Exponential growth of a softened mode in germanium, and what stops it

1. The mode and the question

A single lattice mode has displacement x, velocity v and effective mass M. Before a laser pulse its potential energy is ½Mω₀²x², and it is in classical thermal equilibrium at temperature T. The pulse creates a carrier density n, which changes the squared frequency to

ω² = ω₀²(1 − n/n_c).

For n > n_c this is negative. Write ω² = −q², with

q = ω₀ √(n/n_c − 1).

The potential energy after the pulse is taken as

V(x) = −½Mq²x² + ¼Bx⁴, with B > 0.

It has two minima, at x = ±x_m, where x_m² = Mq²/B. The equation of motion is therefore

x″ = q²x (1 − x²/x_m²),

where a prime on x denotes a time derivative.

Four premises complete the model. The pulse is instantaneous, n stays constant after it, the mode exchanges no energy with other modes, and the motion is classical. Angle brackets denote the average over the thermal ensemble of starting conditions, and k is Boltzmann's constant.

The setting is a model mode in germanium at T = 300 K. The effective mass is set equal to the mass of one germanium atom, 72.63 amu. Three parameters are assumed: the original frequency ω₀/2π = 2.4 ps⁻¹, the excitation n/n_c = 1.5, and the position of the new minima, x_m = 0.6 Å. All numerical results below belong to this model. They include 1/q = 93.8 fs.

The classical premise can be checked at the start. With z = ħω₀/(kT), the quantum thermal averages of x² and v² are the classical ones times (z/2) coth(z/2). Here that factor is 1.012.

Question: what can be said about the root-mean-square displacement 400 fs after the pulse?

Predict: the centre x = 0 has become a maximum of the potential. Which starting conditions leave it, those with a displacement alone, those with a velocity alone, or both kinds? Decide before reading on.

2. A wrong attempt

A WRONG ATTEMPT RUNS FROM HERE TO THE LINE "END OF THE WRONG ATTEMPT". The lines are numbered so that the fault can be located.

W1. A finite force acting for zero time changes neither x nor v. The ensemble just after the pulse is thus the old thermal one:
⟨x²⟩ = s₀ = kT/(Mω₀²), ⟨v²⟩ = kT/M, ⟨xv⟩ = 0.

W2. The quartic force is smaller than the linear force by the factor x²/x_m². At x² = s₀ this factor is 0.0420.

W3. Since the factor is small, the quartic force is dropped for all later times: x″ = q²x.

W4. A trajectory that starts with x₀ and v₀ follows
x(t) = x₀ cosh qt + (v₀/q) sinh qt.

W5. Squaring and averaging removes the cross term, which leaves the growth law
G(t) = (kT/(Mω₀²)) [cosh² qt + (ω₀/q)² sinh² qt].

W6. At 400 fs, qt = 4.27. The root-mean-square displacement has grown from 0.123 Å to 7.57 Å.

Wrong answer: 7.57 Å.

END OF THE WRONG ATTEMPT.

The prediction from section 1 can be settled with W4: a start with a displacement alone and a start with a velocity alone both leave the centre, since each term grows.

3. The symptom

Predict: after the pulse nothing does work on the mode. What must the ensemble average of its energy do, and does W4 respect that?

The energy of a trajectory is

E = ½Mv² − ½Mq²x² + ¼Bx⁴,

and the equation of motion keeps it constant. The average ⟨E⟩ must then be constant too.

Insert the trajectories of W4. They keep the sum of the first two terms constant, because

v² − q²x² = v₀² − q²x₀².

The third term is another matter. In W4, x(t) is a linear combination of two independent Gaussian variables of zero mean, so it is itself Gaussian, with ⟨x⁴⟩ = 3G². The average energy has therefore changed by

ΔE = ¾B (G² − s₀²).

At 400 fs this is 5870 eV for one mode, or 2.27 × 10⁵ times kT. No source has supplied it. The growth law has carried the ensemble high up the quartic walls without taking the cost from the kinetic energy.

4. The faulty line

Predict: which of W1 to W6 would you strike out?

W1 and W2 are correct. W4 and W5 follow correctly from the linear equation in W3. The fault is W3 itself: it takes a ratio evaluated at t = 0 and uses it at all later times. The ratio that matters at time t contains the displacement at time t.

The growth law exposes its own limit. With cosh² = 1 + sinh² it reads

G(t) = s₀ {1 + [1 + (ω₀/q)²] sinh² qt}.

Setting G = x_m² gives

sinh² qt = (x_m²/s₀ − 1)/[1 + (ω₀/q)²],

which is met at t = 163 fs. At a displacement of √G the dropped force then equals the retained one. At 400 fs the ratio G/x_m² is 159, so at that displacement the dropped force is larger than the retained one by this factor.

5. The mended derivation, first part: how the growth law begins to fail

Keep W1 and treat the quartic force as a correction. Write x = x_h + x₁, where x_h is the trajectory of W4 and x₁ is of first order in B. Then

x₁″ − q²x₁ = −(q²/x_m²) x_h³, with x₁ = x₁′ = 0 at t = 0.

Predict: the force on the right points against x_h. Will the correction to ⟨x²⟩ start out positive or negative?

Use the scaled time u = qt. The solution is

x₁(u) = −(1/x_m²) ∫₀ᵘ sinh(u − w) x_h(w)³ dw.

To first order, ⟨x²⟩ = ⟨x_h²⟩ + 2⟨x_h x₁⟩. The averages are Gaussian, so

⟨x_h(u) x_h(w)³⟩ = 3 ⟨x_h(u) x_h(w)⟩ ⟨x_h(w)²⟩.

With P = (ω₀/q)², the two factors on the right are

⟨x_h(u) x_h(w)⟩ = s₀ (cosh u cosh w + P sinh u sinh w),
⟨x_h(w)²⟩ = s₀ (cosh² w + P sinh² w).

Collecting the factors gives

⟨x²⟩ = G − (6s₀²/x_m²) J(u) + terms of order B²,

where

J(u) = ∫₀ᵘ sinh(u − w) (cosh u cosh w + P sinh u sinh w) (cosh² w + P sinh² w) dw.

All factors of the integrand are positive for 0 < w < u, so J is positive and the correction is negative. That settles the prediction.

The integral follows from product formulas for hyperbolic functions. With a = (1 + P)/2 and b = (1 − P)/2,

J(u) = (a²/8) sinh² 2u + (3ab/4) u sinh 2u − (Pb/4)(cosh 2u − 1).

Two limits show what this means. For small u, J approaches u²/2, so the correction sets in quadratically in time. For large u, J approaches (G/s₀)²/8. The first-order correction divided by G then approaches

−(3/4) G/x_m².

This is the repair of W3: the size of the correction is set by the current mean square displacement G, and no longer by its starting value s₀.

In the model, the first-order correction reaches one tenth of G at t = 88.6 fs. The growth law gives a root-mean-square displacement of 0.263 Å at that time.

6. The mended derivation, second part: a cap for every later time

The expansion in B cannot be carried to 400 fs by its first term: there the first-order correction is 119 times G and would make ⟨x²⟩ negative. Energy conservation supplies a bound that needs no expansion.

Start with one trajectory. Release the mode at rest from x₀, with 0 < x₀ < x_m.

Predict: does it run away, or does it turn? If it turns, where?

At a turning point the velocity is zero, so V(x) = V(x₀). Besides x² = x₀², this equation has the solution

x² = 2x_m² − x₀².

The trajectory turns there. For x₀ = √s₀ the turning point is at 0.840 Å, whereas x₀ cosh qt from W4 grows without limit.

Now take the whole ensemble and let s(t) = ⟨x²⟩ under the full equation of motion. The mean energy just after the pulse follows from W1 and the Gaussian average ⟨x⁴⟩ = 3s₀²:

⟨E⟩ = ½kT − ½Mq²s₀ + ¾Bs₀².

It keeps this value. At time t, two inequalities hold. The kinetic energy is not negative, and the variance of x² is not negative, so ⟨x⁴⟩ ≥ s². Hence

¼Bs² − ½Mq²s ≤ ⟨E⟩.

Multiply by 4/B, and use Mq²/B = x_m² and kT/(Mq²) = Ps₀:

s² − 2x_m²s ≤ 2(P − 1)s₀x_m² + 3s₀².

Predict: the left side is a parabola in s that opens upward. Does the inequality bound s from above, from below, or not at all?

It bounds s from above, by the larger root:

s(t) ≤ s_max = x_m² + √[x_m⁴ + 2(P − 1)s₀x_m² + 3s₀²].

The quantity under the root is positive. Since P > 0, it exceeds x_m⁴ − 2s₀x_m² + 3s₀² = (x_m² − s₀)² + 2s₀². The bound contains no time, so it holds for every t ≥ 0 under the premises of section 1.

In the model, √s_max = 0.858 Å.

Mended answer: at 400 fs the root-mean-square displacement is at most 0.858 Å. The derivation gives a ceiling for that time, and does not fix the value beneath it.

7. The size of the error

The wrong attempt gave 7.57 Å. It is too large by a factor of at least 8.83 in the root-mean-square displacement, and of at least 78.0 in ⟨x²⟩.

The growth law crosses the cap at t = 196 fs. From then on it is proved too large, and the proved excess grows with time because G grows while s_max stays fixed.

The time t after the pulse runs from 0 to 400 fs in the figure, which shows the mean square displacement on a logarithmic scale, with T = 300 K, M = 72.63 amu, ω₀/2π = 2.4 ps⁻¹, n/n_c = 1.5 and x_m = 0.6 Å held fixed. The growth law G starts below the cap s_max = 0.736 Å², crosses it and climbs to 57.4 Å² at the right edge.

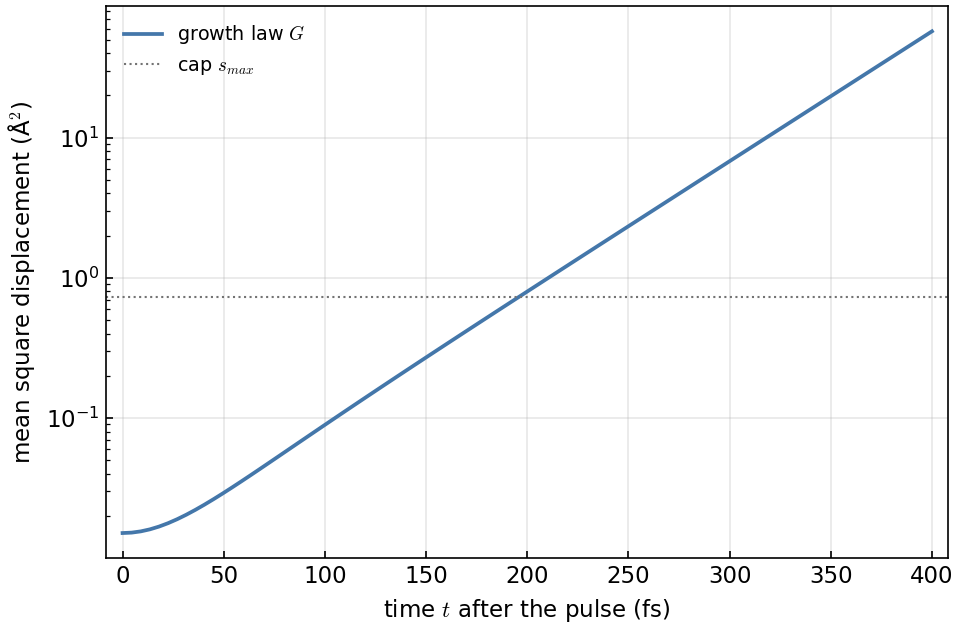

Four times show the change:

t = 50 fs: √G = 0.171 Å; the first-order correction lowers ⟨x²⟩ by 3.0 % of G.
t = 100 fs: √G = 0.299 Å; the first-order correction lowers ⟨x²⟩ by 14 % of G.
t = 300 fs: √G = 2.61 Å; too large by a factor of at least 3.04.
t = 400 fs: √G = 7.57 Å; too large by a factor of at least 8.83.

The growth law thus describes how the ensemble leaves the centre. It does not describe how far the ensemble gets.

8. Try it with a stronger pulse

Raise the excitation to n = 2n_c, and keep ω₀, M, T and B.

Predict: x_m² = Mq²/B grows with q². Does the larger cap rescue the growth law at 400 fs?

Now q = ω₀ and P = 1. The growth law becomes

G = s₀ (cosh² ω₀t + sinh² ω₀t) = s₀ cosh 2ω₀t,

which gives a root-mean-square displacement of 36.2 Å. The squared position of the minima doubles, and the cap becomes

s_max = x_m² + √(x_m⁴ + 3s₀²),

with the new x_m. This allows at most 1.20 Å. The growth law is now too large by a factor of at least 30.2, so the proved minimum factor has increased. The cap rises with q² through x_m², while the growth law rises exponentially with qt.

Before using the growth law at a time t, compare G(t) with x_m². Comparing s₀ with x_m² tests the starting moment and nothing later.